Orthogonality within a shell of the hydrogen-like atom

An electron of charge −e moves nonrelativistically in the Coulomb field of a point nucleus of charge Ze. Let μ be the reduced mass and a = 4πε₀ħ²/(μZe²). The bound states R_nl(r) Y_lm(θ,φ), with l = 0, 1, …, n − 1, have the energies E_n = −Ze²/(8πε₀an²), and the states of equal n form a shell. The normalised radial functions, chosen positive near the origin, are

R_nl(r) = (2/(na))^(3/2) N_nl x^l e^(−x/2) L_(n−l−1)^(2l+1)(x),   (1)

with x = 2r/(na) and N_nl = √[(n − l − 1)!/(2n (n + l)!)]. The Laguerre polynomials are defined by the Rodrigues formula, from which Leibniz's rule gives their coefficients:

L_k^α(x) = (x^(−α) e^x/k!) (d/dx)^k [x^(k+α) e^(−x)] = Σ_(j=0..k) (−1)^j binom(k + α, k − j) x^j/j!.   (2)

Here binom denotes the binomial coefficient. The problems concern the radial integrals within one shell,

M_s = ∫₀^∞ R_nl(r) R_nl′(r) r^(−s) r² dr,   (3)

for integer s. Since M_s is symmetric in l and l′, we take l ≥ l′ and write Δ = l − l′.

Problem 1. Reduction to moments of one polynomial

Find the values of s for which M_s converges, and express M_s as a finite sum of moments of the Laguerre polynomial that belongs to l′.

Solution. At large r the exponentials ensure convergence. Near the origin the integrand is a nonzero constant times r^(l+l′+2−s), so the integral converges if and only if s ≤ l + l′ + 2. This includes every s ≤ Δ + 2.

Because n is the same in both functions, they share the variable x, and their exponentials combine to e^(−x). Introduce

k = n − l − 1,   k′ = n − l′ − 1 = k + Δ,   α = 2l′ + 1.

Then l + l′ + 2 = α + Δ + 1, and (1) gives

M_s = (2/(na))^s N_nl N_nl′ ∫₀^∞ x^(α+Δ+1−s) e^(−x) L_k^(2l+1)(x) L_k′^α(x) dx.

Expand the first polynomial by (2) and leave the second intact:

M_s = (2/(na))^s N_nl N_nl′ Σ_(j=0..k) c_j A(p_j),   (4)

where

c_j = (−1)^j binom(n + l, k − j)/j!,   p_j = α + Δ + 1 − s + j,

A(p) = ∫₀^∞ x^p e^(−x) L_k′^α(x) dx.

The convergence condition is equivalent to p₀ ≥ 0.

Problem 2. The moments and their zeros

Evaluate A(p) for integer p ≥ 0 and find where it vanishes.

Solution. The Rodrigues formula turns the moment into

A(p) = (1/k′!) ∫₀^∞ x^(p−α) (d/dx)^k′ [x^(k′+α) e^(−x)] dx.

Integrate by parts k′ times. Each boundary term is the product of the i-th derivative of x^(p−α) and the (k′ − 1 − i)-th derivative of the bracket, with 0 ≤ i ≤ k′ − 1. At infinity it vanishes through the exponential. At the origin it is of order x^(p−α−i) x^(α+1+i) = x^(p+1) and vanishes too.

After the last step all k′ derivatives act on x^(p−α), and the remaining integral is ∫₀^∞ x^p e^(−x) dx = p!. Hence

A(p) = (−1)^k′ (p!/k′!) (p − α)(p − α − 1)…(p − α − k′ + 1),   (5)

where the product has k′ factors and equals 1 for k′ = 0. It vanishes on a window of k′ consecutive integers,

A(p) = 0 for p = α, α + 1, …, α + k′ − 1.   (6)

Just above the window the product equals k′!, and just below it equals (−1)^k′ k′!. The two neighbouring moments are therefore

A(α + k′) = (−1)^k′ (n + l′)!,   A(α − 1) = (2l′)!,   (7)

where α + k′ = n + l′ has been used.

Problem 3. The orthogonality theorem

For l ≠ l′, find the values of s for which every term of (4) vanishes.

Solution. As j runs from 0 to k, the index p_j runs through the consecutive integers from

p₀ = α + Δ + 1 − s   to   p_k = α + k′ + 1 − s.

All of them lie in the window (6) when two conditions hold. The lower end requires p₀ ≥ α, that is s ≤ Δ + 1. The upper end requires p_k ≤ α + k′ − 1, that is s ≥ 2. By Problem 1 the integral converges throughout this range. With either ordering of l and l′ restored, the result is the Pasternack–Sternheimer theorem: for equal n and l ≠ l′,

∫₀^∞ R_nl(r) R_nl′(r) r^(−s) r² dr = 0 for s = 2, 3, …, |l − l′| + 1.   (8)

The premises are the nonrelativistic point-Coulomb functions (1), with the same n and the same a in both factors. No angular integration has entered, so (8) is a property of the radial functions themselves.

Problem 4. The ends of the range

Show that the range in (8) cannot be extended by one step in either direction, by evaluating M_s for s = 1 and s = Δ + 2.

Solution. For s = 1 the indices run from α + Δ to α + k′. All terms but the last lie in the window. The last has c_k = (−1)^k/k!, and (7) supplies its moment. Since (−1)^(k+k′) = (−1)^Δ, inserting the normalisation constants gives

M₁ = [(−1)^Δ/(n²a)] √[(n − l′ − 1)! (n + l′)!/((n − l − 1)! (n + l)!)].   (9)

For s = Δ + 2 the indices run from α − 1 to α − 1 + k, and all terms but the first lie in the window. The first has c₀ = (n + l)!/(k! (2l + 1)!) and the moment (2l′)!, so

M_(Δ+2) = (2/(na))^(Δ+2) [(2l′)!/(2n (2l + 1)!)] √[(n + l)! (n − l′ − 1)!/((n − l − 1)! (n + l′)!)].   (10)

Neither expression vanishes. Thus Δ consecutive zeros lie between two nonzero integrals. The derivation also holds for Δ = 0, where (9) and (10) reduce to the expectation values ⟨1/r⟩ = 1/(n²a) and ⟨1/r²⟩ = 1/(n³(l + 1/2)a²).

Problem 5. The pair 3s and 3d

Evaluate M_s directly for n = 3, l = 2, l′ = 0, and show how the cancellation for s = 3 comes about.

Solution. The polynomials are L₀⁵ = 1 and L₂¹ = 3 − 3x + x²/2, and N₃₀N₃₂ = 1/(36√10). For s ≤ 4,

M_s = (2/(3a))^s (1/(36√10)) ∫₀^∞ x^(4−s) (3 − 3x + x²/2) e^(−x) dx.

The integral equals 3(4 − s)! − 3(5 − s)! + (6 − s)!/2. Taking out the factor (4 − s)! leaves a quadratic in s:

M_s = (2/(3a))^s (4 − s)! (s − 2)(s − 3)/(72√10).   (11)

The zeros at s = 2 and s = 3 are those of (8). The neighbours are M₁ = 0.0351 a⁻¹ and M₄ = 0.00174 a⁻⁴, in agreement with (9) and (10).

For s = 3 the integral over x up to a finite limit X is

G(X) = ∫₀^X x (3 − 3x + x²/2) e^(−x) dx = X² (3 − X) e^(−X)/2,

as differentiation confirms. The integrand changes sign at the two nodes of the 3s function, x₁ = 3 − √3 and x₂ = 3 + √3. The inner, middle and outer regions contribute

G(x₁) = 0.392,   G(x₂) − G(x₁) = -0.563,   −G(x₂) = 0.171.

The negative middle region cancels the two positive ones.

The integral of x^(4−s) L₂¹(x) e^(−x) from 0 to X is plotted against X for the pair 3s and 3d, with s = 1, 2, 3 and 4. Every curve rises up to the node x₁, falls between the nodes and rises again beyond x₂. For s = 2 and s = 3 the three regions cancel and the curves return to zero, as (8) requires, whereas for s = 1 and s = 4 they tend to 6 and 1, which give the nonzero M₁ and M₄.

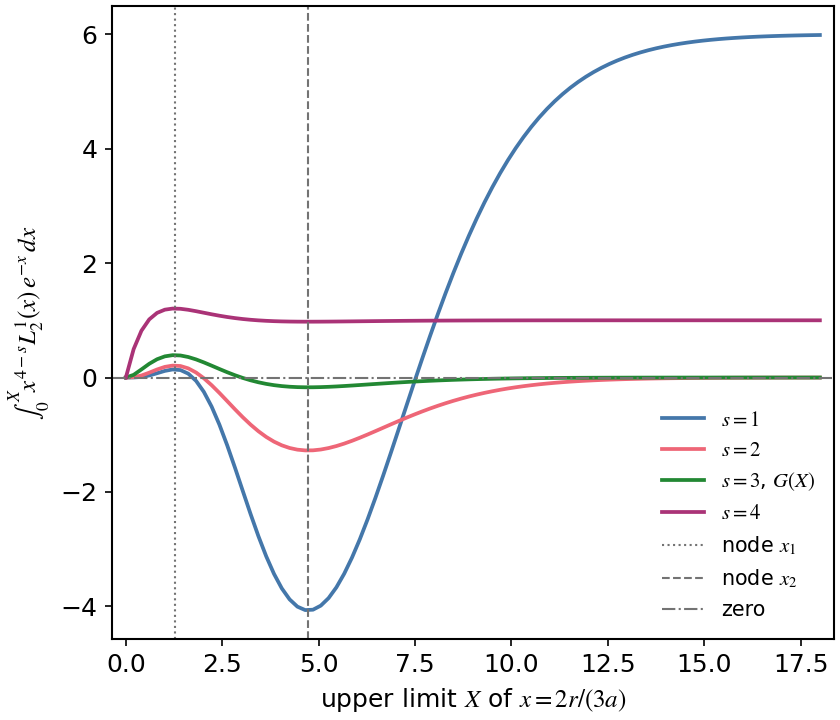

Problem 6. The quadrupole interaction within a shell

Give the nucleus a spin I and a quadrupole moment Q, and treat it as a point quadrupole. With C_q = √(4π/5) Y_2q, the quadrupole term in the multipole expansion of the electron's electrostatic energy is

H_Q = −(e²/(4πε₀r³)) Σ_(q=−2..2) (−1)^q T_q C_(−q)(θ,φ).   (12)

Here T_q is the integral of r′² C_q over the nuclear charge distribution, divided by e, and r′ is the distance from the nuclear centre. The moment Q is defined by ⟨I I|T₀|I I⟩ = Q/2. By the Wigner–Eckart theorem a nonzero Q requires I ≥ 1. Angular integrations are to be done before the radial one. Show that H_Q does not connect different values of l within a shell.

Solution. In the product basis |n l m; I m_I⟩ the electron spin is a spectator, and a matrix element within a shell factorises into

−(e²/(4πε₀)) M₃ Σ_q (−1)^q ⟨I m_I|T_q|I m_I′⟩ ⟨l m|C_(−q)|l′ m′⟩.

Parity and the triangle rule make the angular factor vanish unless l + l′ is even and Δ ≤ 2 ≤ l + l′. In particular, the element between two s states is zero by the stated order of integration. Two cases remain: Δ = 0 with l ≥ 1, and Δ = 2. In the second case s = 3 equals Δ + 1, so M₃ = 0 by (8).

The matrix of H_Q within a shell is therefore block diagonal in l. The zeroth-order states of degenerate perturbation theory can be chosen with definite l, and the s states have no first-order energy shift. Coupling the orbital angular momentum to the electron spin and to I forms linear combinations at fixed l, so the blocks between different l vanish in the coupled basis as well.

Problem 7. Quadrupole hyperfine mixing of 3s and 3d in hydrogen

Take a hydrogen atom (Z = 1) with a model nucleus of spin I = 1, mass 2 amu and an assumed quadrupole moment Q = 3 × 10⁻³¹ m². For states with m = 0 and m_I = I, find the element of H_Q between 3s and 3d. Compare it with the diagonal element of 3d and with the element between 3s and 4d.

Solution. For these states the term q = 0 of (12) is the one that contributes, and C₀ is the Legendre polynomial P₂(cos θ). Each element is −E_Q times an angular factor times the radial integral of r⁻³ in units of a⁻³, where

E_Q = e²Q/(8πε₀a³).

The model has a = 0.05293 nm and E_Q/h = 3.52 × 10⁵ Hz. With u = cos θ, the angular factors are

⟨2 0|C₀|0 0⟩ = (√5/2) ∫₋₁¹ P₂(u)² du = 1/√5,

⟨2 0|C₀|2 0⟩ = (5/2) ∫₋₁¹ P₂(u)³ du = 2/7.

The angular selection rules thus allow the coupling of 3s to 3d. The radial factor removes it, by (11):

⟨3d|H_Q|3s⟩ = −E_Q a³M₃/√5 = 0.

For the diagonal element, (1) gives a³⟨r⁻³⟩ = (2/3)³ · 3!/6! = 0.00247 in the 3d state, so

⟨3d|H_Q|3d⟩/h = −(2/7) (E_Q/h) a³⟨r⁻³⟩ = −248 Hz.

The pair 3s and 4d does not meet the premise of equal n. With ρ = r/a, the functions (1) are

R₃₀ = a^(−3/2) (2/(3√3)) (1 − 2ρ/3 + 2ρ²/27) e^(−ρ/3),

R₄₂ = a^(−3/2) (1/(64√5)) ρ² (1 − ρ/12) e^(−ρ/4).

Their exponentials combine to e^(−ρ/b) with b = 12/7. Integration term by term gives

K = a³ ∫₀^∞ R₃₀ R₄₂ r⁻³ r² dr = b² (1 − 3b/2 + 7b²/9 − 4b³/27)/(96√15) = −2.53 × 10⁻⁴.

Hence ⟨4d|H_Q|3s⟩/h = −E_Q K/(√5 h) = 39.9 Hz. The first-order coefficient of this 4d state in the perturbed 3s state is

⟨4d|H_Q|3s⟩/(E₃ − E₄) = QK/(√5 a² (1/9 − 1/16)) = −2.5 × 10⁻¹³.

In the model atom the quadrupole interaction thus acts within the 3d level and couples 3s to a d state of another shell. Between 3s and 3d its matrix element is zero for every value of Q and for all magnetic quantum numbers, by the case n = 3, |l − l′| = 2, s = 3 of (8).